A pulsed Gaussian beam at 800 nm is focused to a waist $w_0$ at the middle of a photoresist slab of thickness $L$ and refractive index 1.5. Two-photon excitation follows the square of the local intensity. The curves give its sum over the whole slab, calculated in the paraxial approximation with the same pulse each time, neglecting beam loss and depletion of the initiator. Panel (a) compares three waists; panel (b) measures each slab in Rayleigh lengths, $z_R=\pi n w_0^2/\lambda$, the distance from focus at which the beam area has doubled.

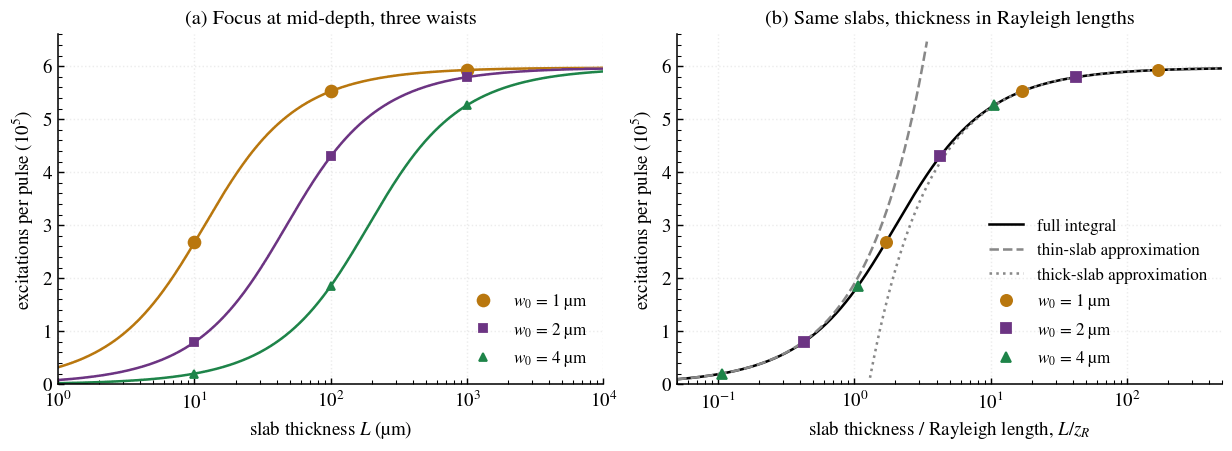

**Question.** Find the orange circle at $L=100$ µm in panel (a). You now widen the waist to 8 µm, which is not drawn and has $z_R\approx377$ µm. Which slab thickness gives the same number of excitations per pulse as that circle?

- **A.** About 800 µm
- **B.** About 1100 µm
- **C.** About 6400 µm
- **D.** None: the wider focus levels off at a lower count

**Answer: C.**

Panel (a) shows that the target is within reach: the three curves rise at different thicknesses but head for one plateau. Panel (b) shows how to get there. The same circle, the middle one of the three orange markers, now sits on a curve shared by all waists, so an equal count means an equal $L/z_R$. Read that ratio below the circle and multiply it by 377 µm. Equivalently, $z_R$ grows as $w_0^2$, so an eightfold waist needs 64 times the thickness.

The dotted line explains why the price is so high. At the circle it already lies on the solid curve, and in this regime the shortfall from the plateau is proportional to $z_R/L$. The missing excitations belong to the long, weak tails of the focal region, and these stretch with $z_R$.

**Why the others fail**

- **A** scales the thickness with $w_0$ instead of $w_0^2$. It gives $L/z_R\approx2.1$, where the solid curve has climbed only slightly past half of the plateau.
- **B** comes from the dashed line, which reaches the circle's height near $L/z_R=2.9$. That line treats the beam as if it kept its waist radius throughout the slab. The real beam spreads, and the solid curve at 2.9 stands at only about $3.7\times10^5$.
- **D** follows the peak instead of the sum. The squared intensity at the focus does fall by $8^4=4096$ when the waist grows from 1 to 8 µm. But the excited region becomes 64 times larger in cross-section and 64 times longer, which restores exactly that factor once the slab is thick enough to hold it.